# The $1s^2$ repulsion with Dirac orbitals

**Premises and conventions.** Atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$, $c=1/\alpha$, energies in hartree ($E_h$). The nucleus is an infinitely heavy point charge $Z$, with $0<Z\alpha<1$. With the rest energy removed, the one-electron Hamiltonian is

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)c^2-\frac Zr,\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Bold $\boldsymbol\alpha$ denotes the Dirac matrices, plain $\alpha$ the fine-structure constant, and $\boldsymbol\sigma$ the Pauli matrices.

The electrons interact by the exchange of one photon, taken in first-order perturbation theory. Self-energy and vacuum polarisation are not part of the model. Between orbitals of equal energy the photon has zero frequency, and the Coulomb-gauge interaction is the sum of the Coulomb and Breit operators:

$$V=\frac1{r_{12}}+B,\qquad B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\hat{\mathbf r}_{12})(\boldsymbol\alpha_2\cdot\hat{\mathbf r}_{12})}{2r_{12}}.$$

Notation: $\mathbf n=\mathbf r/r$, $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, $\hat{\mathbf r}_{12}=\mathbf r_{12}/r_{12}$. The smaller and larger of $r_1,r_2$ are $r_<$ and $r_>$.

## Problem 1. The orbital

Write the $1s_{1/2}$ spinors as $\psi_m=U(\mathbf r)\chi_m$, with constant two-spinors $\chi_\uparrow,\chi_\downarrow$ and the $4\times2$ matrix

$$U=\frac1{\sqrt{4\pi}\,r}\begin{pmatrix}P(r)\\ iQ(r)\,\boldsymbol\sigma\cdot\mathbf n\end{pmatrix}.$$

Solve $h\psi_m=\varepsilon\psi_m$ with $P\propto r^\gamma e^{-Zr}$, $\gamma>0$, and $Q=\lambda P$. Find the normalised radial density $\rho=P^2+Q^2$ and the product $PQ$.

**Solution.** For a radial function $f$ and a constant spinor $\chi$,

$$\boldsymbol\sigma\cdot\mathbf p\,f\chi=-if'\,\boldsymbol\sigma\cdot\mathbf n\,\chi,\qquad \boldsymbol\sigma\cdot\mathbf p\,f\,\boldsymbol\sigma\cdot\mathbf n\,\chi=-i\Big(f'+\frac{2f}r\Big)\chi.$$

The Dirac equation becomes

$$c\Big(Q'+\frac Qr\Big)-\frac ZrP=\varepsilon P,\qquad -c\Big(P'-\frac Pr\Big)-\Big(2c^2+\frac Zr\Big)Q=\varepsilon Q.$$

Insert the trial form and divide by $P$. The $1/r$ terms require $c\lambda(1+\gamma)=Z$ and $c(1-\gamma)=Z\lambda$. The constant term of the first equation gives $\varepsilon=-c\lambda Z$. Hence

$$\gamma=\sqrt{1-(Z\alpha)^2},\qquad \lambda=\frac{Z\alpha}{1+\gamma},\qquad \varepsilon=-\frac{Z^2}{1+\gamma}=c^2(\gamma-1).\tag{1}$$

These values also satisfy the remaining condition, $cZ=(\varepsilon+2c^2)\lambda$.

Put $s=2\gamma$, so that $0<s<2$. Normalise to $\int_0^\infty\rho\,dr=1$ and use $1+\lambda^2=2/(1+\gamma)$:

$$\rho(r)=\frac{(2Z)^{s+1}}{\Gamma(s+1)}\,r^se^{-2Zr},\qquad PQ=\frac{\lambda}{1+\lambda^2}\,\rho=\frac{Z\alpha}2\,\rho.\tag{2}$$

It follows that $\langle1/r\rangle=2Z\,\Gamma(s)/\Gamma(s+1)=Z/\gamma$.

## Problem 2. The Coulomb energy as a radial integral

Define

$$F^k=\int_0^\infty\!\!\int_0^\infty\rho(r_1)\rho(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2.$$

Show that $\langle1/r_{12}\rangle=F^0$ in the $1s^2$ state.

**Solution.** Both orbitals share the matrix $U$, so their Slater determinant is

$$\Psi=\big[U(\mathbf r_1)\otimes U(\mathbf r_2)\big]\,\chi_S,\qquad \chi_S=\frac{\chi_\uparrow\otimes\chi_\downarrow-\chi_\downarrow\otimes\chi_\uparrow}{\sqrt2}.$$

Since $(\boldsymbol\sigma\cdot\mathbf n)^2=1$, the product $U^\dagger U$ is $\rho/(4\pi r^2)$ times the unit matrix. Each electron has a spherical charge density, and the exchange density $\psi_\uparrow^\dagger\psi_\downarrow$ vanishes.

Let $\mu=\mathbf n_1\cdot\mathbf n_2$, and let a bar denote the average over both directions. The Legendre expansion $1/r_{12}=\sum_k\mathcal P_k(\mu)\,r_<^k/r_>^{k+1}$ and the orthogonality of the $\mathcal P_k$ give

$$\overline{\mathcal P_k(\mu)/r_{12}}=\frac1{2k+1}\,\frac{r_<^k}{r_>^{k+1}}.\tag{3}$$

The case $k=0$ yields $\langle1/r_{12}\rangle=F^0$.

## Problem 3. From two integrations to one

Express $F^k$ through

$$J_k=\int_0^1\frac{t^{s+k}}{(1+t)^{2s+1}}\,dt,\qquad C=\frac{\Gamma(2s+1)}{4^s\,\Gamma(s+1)^2}=\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}.$$

**Solution.** The integrand of $F^k$ is symmetric in $r_1,r_2$. Take twice the region $r_2<r_1$, and set $x=2Zr_1$, $r_2=tr_1$:

$$F^k=\frac{4Z}{\Gamma(s+1)^2}\int_0^1dt\;t^{s+k}\int_0^\infty dx\;x^{2s}e^{-(1+t)x}.$$

The inner integral is $\Gamma(2s+1)/(1+t)^{2s+1}$. Therefore

$$F^k=4^{s+1}ZC\,J_k.\tag{4}$$

## Problem 4. The closed form of $F^0$

Find the sum and the difference of $J_{-1}$ and $J_0$, and from them $F^0$.

**Solution.** Both integrals converge because $s>0$.

*Sum.* The substitution $t\to1/t$ turns $J_{-1}$ into the integral of $t^s/(1+t)^{2s+1}$ from $1$ to $\infty$. The sum is then Euler's beta integral:

$$J_{-1}+J_0=\int_0^\infty\frac{t^s\,dt}{(1+t)^{2s+1}}=\frac{\Gamma(s+1)\Gamma(s)}{\Gamma(2s+1)}=\frac1{s\,4^sC}.$$

*Difference.* Integrate the identity

$$\frac d{dt}\,\frac{t^s}{(1+t)^{2s}}=s\,\frac{t^{s-1}-t^s}{(1+t)^{2s+1}}$$

from $0$ to $1$. This gives $J_{-1}-J_0=1/(s\,4^s)$.

Subtracting, $J_0=(1/C-1)/(2s\,4^s)$. With (4), $F^0=(2Z/s)(1-C)$, that is

$$\boxed{F^0(1s,1s)=\frac Z\gamma\left[1-\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}\right]}\tag{5}$$

By Problem 1 this is also $F^0=\langle1/r\rangle(1-C)$.

## Problem 5. Expansion of $F^0$

Expand (5) through first order in $u=(Z\alpha)^2$.

**Solution.** At $\gamma=1$, $C=4!/(2^4\cdot2^2)=3/8$. The recurrence $\Gamma(z+1)=z\Gamma(z)$ gives $(\ln\Gamma)'(5)-(\ln\Gamma)'(3)=\tfrac13+\tfrac14$. Thus

$$\frac{d\ln C}{d\gamma}\bigg|_{\gamma=1}=4\Big(\frac13+\frac14\Big)-4\ln2=\frac73-4\ln2.$$

With $\gamma=1-u/2+O(u^2)$,

$$1-C=\frac58+\Big(\frac7{16}-\frac34\ln2\Big)u+O(u^2).$$

The factor $1/\gamma=1+u/2+O(u^2)$ adds $5/16$ to the coefficient of $u$:

$$F^0=Z\left[\frac58+\frac34(1-\ln2)(Z\alpha)^2+O\big((Z\alpha)^4\big)\right].\tag{6}$$

The nonrelativistic limit is $5Z/8$. The coefficient $\tfrac34(1-\ln2)$ equals 0.23014, so the leading relativistic correction raises the repulsion.

## Problem 6. The Breit energy as a radial integral

Show that $E_B=\langle\Psi|B|\Psi\rangle=\tfrac23(Z\alpha)^2F^1$.

**Solution.** *Current matrix.* From $[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]=2i\,\mathbf n\times\boldsymbol\sigma$ and (2),

$$U^\dagger\boldsymbol\alpha\,U=\frac{iPQ}{4\pi r^2}\,[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]=Z\alpha\,\frac{\rho}{4\pi r^2}\,\boldsymbol\sigma\times\mathbf n.\tag{7}$$

*Splitting of $B$.* Since $\partial_{1i}\partial_{2j}\,r_{12}=-(\delta_{ij}-\hat r_{12,i}\,\hat r_{12,j})/r_{12}$,

$$B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}-\frac12\sum_{ij}\alpha_{1i}\,\alpha_{2j}\,\big(\partial_{1i}\partial_{2j}\,r_{12}\big).$$

Each matrix element of (7) has the form $f(r)\,\mathbf a\times\mathbf n$ with constant $\mathbf a$. Such a field has zero divergence and is tangent to spheres about the nucleus. Integration by parts in $\mathbf r_1$ therefore leaves neither a volume term nor a surface term, and the second part of $B$ has zero expectation value.

*Spin factor.* The first part, the Gaunt term, contains

$$(\boldsymbol\sigma_1\times\mathbf n_1)\cdot(\boldsymbol\sigma_2\times\mathbf n_2)=(\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2)\,\mu-(\boldsymbol\sigma_1\cdot\mathbf n_2)(\boldsymbol\sigma_2\cdot\mathbf n_1).$$

In the singlet $\chi_S$, $\langle\sigma_{1i}\sigma_{2j}\rangle=-\delta_{ij}$. The expectation value of this product is $-3\mu+\mu=-2\mu$.

*Angular average.* Use (3) with $k=1$, where $\mathcal P_1=\mu$:

$$E_B=2(Z\alpha)^2\iint\rho(r_1)\rho(r_2)\;\overline{\mu/r_{12}}\;dr_1\,dr_2=\frac23(Z\alpha)^2F^1.\tag{8}$$

The integrand of $F^1$ is positive, so the Breit term adds to the repulsion throughout $0<Z\alpha<1$.

## Problem 7. The one-photon energy

Find $F^1$ in closed form. Give $\Delta E=F^0+E_B$ and its expansion.

**Solution.** Integrate

$$\frac d{dt}\,\frac{t^{s+1}}{(1+t)^{2s}}=\frac{(s+1)\,t^s-(s-1)\,t^{s+1}}{(1+t)^{2s+1}}$$

from $0$ to $1$ to obtain $(s+1)J_0-(s-1)J_1=4^{-s}$. By (4), this reads $(s+1)F^0-(s-1)F^1=4ZC$. Insert (5):

$$F^1=\frac Z\gamma\,\frac{2\gamma+1-(6\gamma+1)\,C}{2\gamma-1}.\tag{9}$$

At $\gamma=\tfrac12$, where $C=\tfrac12$, numerator and denominator both vanish. The integral $J_1$ is continuous in $s$, so (9) is to be read there as a limit.

Combine (5), (8) and (9), with $(Z\alpha)^2=1-\gamma^2$:

$$\Delta E=\frac Z\gamma\left[1-C+\frac23(1-\gamma^2)\,\frac{2\gamma+1-(6\gamma+1)\,C}{2\gamma-1}\right].\tag{10}$$

At $\gamma=1$, (9) gives $F^1=Z(3-7\cdot\tfrac38)=3Z/8$. Hence

$$E_B=Z\left[\frac14(Z\alpha)^2+O\big((Z\alpha)^4\big)\right].\tag{11}$$

Adding (6) and (11),

$$\boxed{\Delta E=Z\left[\frac58+\Big(1-\frac34\ln2\Big)(Z\alpha)^2+O\big((Z\alpha)^4\big)\right]}\tag{12}$$

The one-photon coefficient $1-\tfrac34\ln2$ equals 0.48014: the Coulomb part 0.23014 plus the Breit part $\tfrac14$.

## Problem 8. Helium-like gold

Take gold, $Z$ = 79, with two electrons.

(a) Evaluate the Coulomb and Breit energies, and compare them with their expansions.

(b) Resolve the relativistic change of $F^0$ into the two factors of $\langle1/r\rangle(1-C)$.

(c) Find the ground-state energy and the first ionisation energy of the model.

**Solution.** (a) The parameters are $Z\alpha$ = 0.57649, $\gamma$ = 0.81710 and $C$ = 0.40928. Equations (5) and (9) give $F^0$ = 57.112 $E_h$ and $F^1$ = 33.289 $E_h$. With $E_h$ = 27.2114 eV:

| Term | Nonrelativistic (eV) | Through relative order $(Z\alpha)^2$ (eV) | Closed form (eV) |
|---|---|---|---|
| Coulomb, $F^0$ | 1343.6 | 1508.0 | 1554.1 |
| Breit, $E_B$ | 0 | 178.6 | 200.7 |
| Sum, $\Delta E$ | 1343.6 | 1686.6 | 1754.8 |

The truncated series (12) falls short of (10) by 68.2 eV, or 3.9 % of $\Delta E$.

At relative order $(Z\alpha)^2$ the Breit energy exceeds the relativistic correction to the Coulomb energy, which is 164.4 eV. In the closed forms the Coulomb correction is 210.5 eV and is the larger of the two.

The plot below shows the closed forms of the Coulomb correction $F^0-5Z/8$ and the Breit energy $E_B$ against $Z$, both divided by $Z(Z\alpha)^2$, so that the leading terms of (6) and (11) become the horizontal lines at $\tfrac34(1-\ln2)$ and $\tfrac14$. Both curves rise above these lines as $Z$ grows. The Coulomb correction starts lower but rises faster, and overtakes the Breit energy near $Z$ = 65, below the charge of gold.

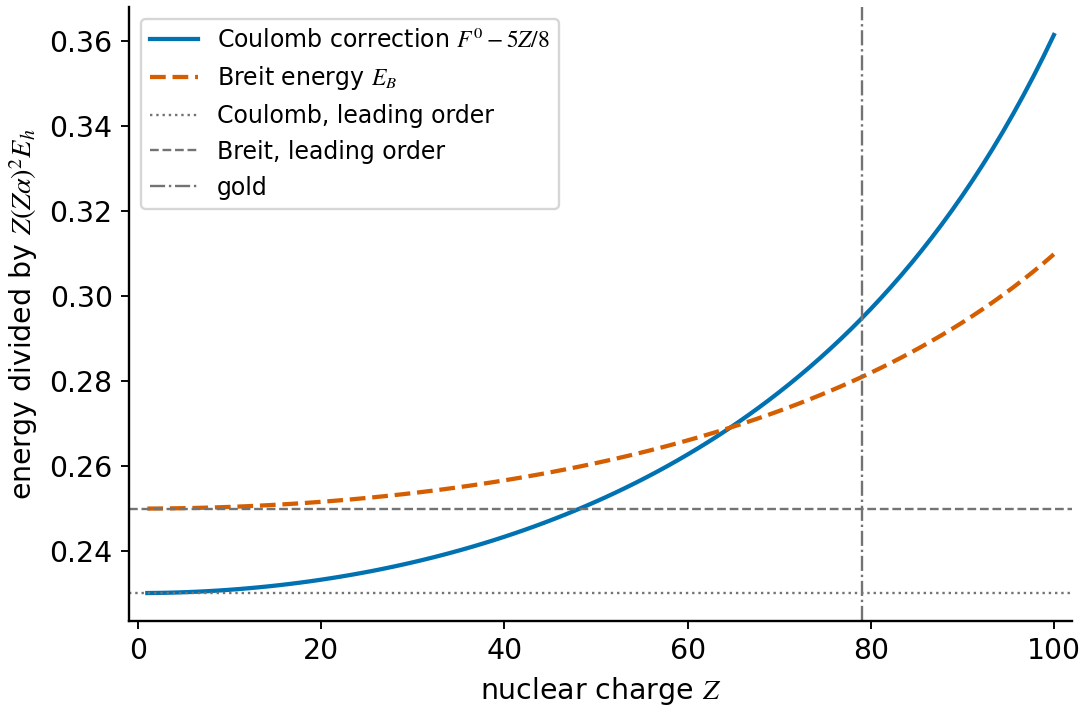

(b) Divide (5) by its nonrelativistic limit:

$$\frac{F^0}{5Z/8}=\frac1\gamma\cdot\frac{1-C}{5/8}.$$

The contraction of the orbital raises $\langle1/r\rangle$ by the factor $1/\gamma$ = 1.224. The second factor is unchanged by a rescaling of $r$ and so measures the change in the shape of $\rho$. Its value, 0.9451, offsets part of the increase. The product is 1.157.

(c) Equation (1) gives $\varepsilon$ = -93.46 keV. To first order in the interaction, the ground-state energy without rest energies is

$E(1s^2)=2\varepsilon+\Delta E$ = -185.16 keV.

Removing one electron leaves the hydrogen-like ion with energy $\varepsilon$. The first ionisation energy of helium-like gold in the point-nucleus, one-photon model is therefore

$I=\varepsilon-E(1s^2)=-\varepsilon-\Delta E$ = 91.71 keV.